# Reading a phonon decay from crossings and slopes

An optical phonon can split into two acoustic phonons if both energy and crystal momentum balance. Here this is calculated for a model chain of alternating heavy and light atoms (masses $M$ and $m$) joined by springs. Which mass ratio gives the decay the most weight? The answer depends on the optical phonon's wave number $x$.

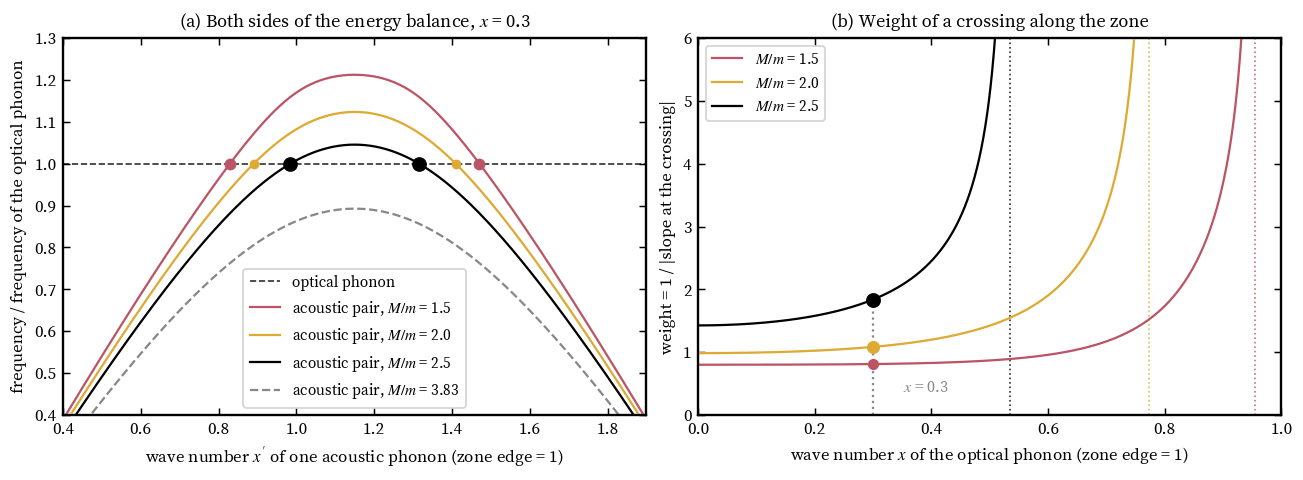

**1. Find the crossings.** In panel (a), $x = 0.3$. One acoustic phonon has wave number $x'$, and the other takes the remainder, $x - x'$, so momentum is already balanced along every curve. Energy balances only where a curve meets the dashed line at 1. The grey curve never reaches it, so that chain has no such decay at this $x$.

**2. Count the decays.** Each solid curve crosses twice. Add the two $x'$ values of any one colour: the sum is 2.3, which is $x + 2$. Since wave numbers that differ by 2 describe the same phonon, the right-hand dot is the partner of the left-hand one. The two crossings are one pair with its members swapped.

**3. Turn slope into weight.** Near its left dot, the salmon curve climbs from about 0.90 at $x' = 0.75$ to about 1.08 at $x' = 0.90$. The slope is $0.18/0.15 = 1.2$, and the weight is $1/1.2 \approx 0.8$. Look for the salmon dot at that height in panel (b). The black curve crosses close to its summit, where it is less than half as steep; its dot in (b) shows what that does to the weight. A flat crossing means that many values of $x'$ nearly satisfy the energy balance.

**4. Compare along the zone.** In panel (b), move right from $x = 0$ and note which curve is on top. Each dotted line marks where the summit in a plot like (a) has sunk to exactly 1. There the two crossings merge, the slope vanishes and the weight diverges; beyond it, that chain's decay is closed.

| Range of $x$ | Largest weight |
|---|---|
| up to the black dotted line | $M/m = 2.5$ |
| from the black to the yellow line | $M/m = 2.0$ |
| from the yellow to the salmon line | $M/m = 1.5$ |

At $x = 0.6$, for example, black is out and yellow has about twice the weight of salmon.

The order of the curves and the order of their endings share one cause. A low summit makes the crossing flat, but leaves little height to lose before the decay closes. So 2.5 wins on weight at small $x$, 1.5 wins on reach, and 2.0 leads in between.

This ranking concerns the available final states, with frequencies scaled to each chain's own optical phonon. A ranking of decay rates would also need the anharmonic coupling and the thermal occupations.

Timing: the calculation behind this needed 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
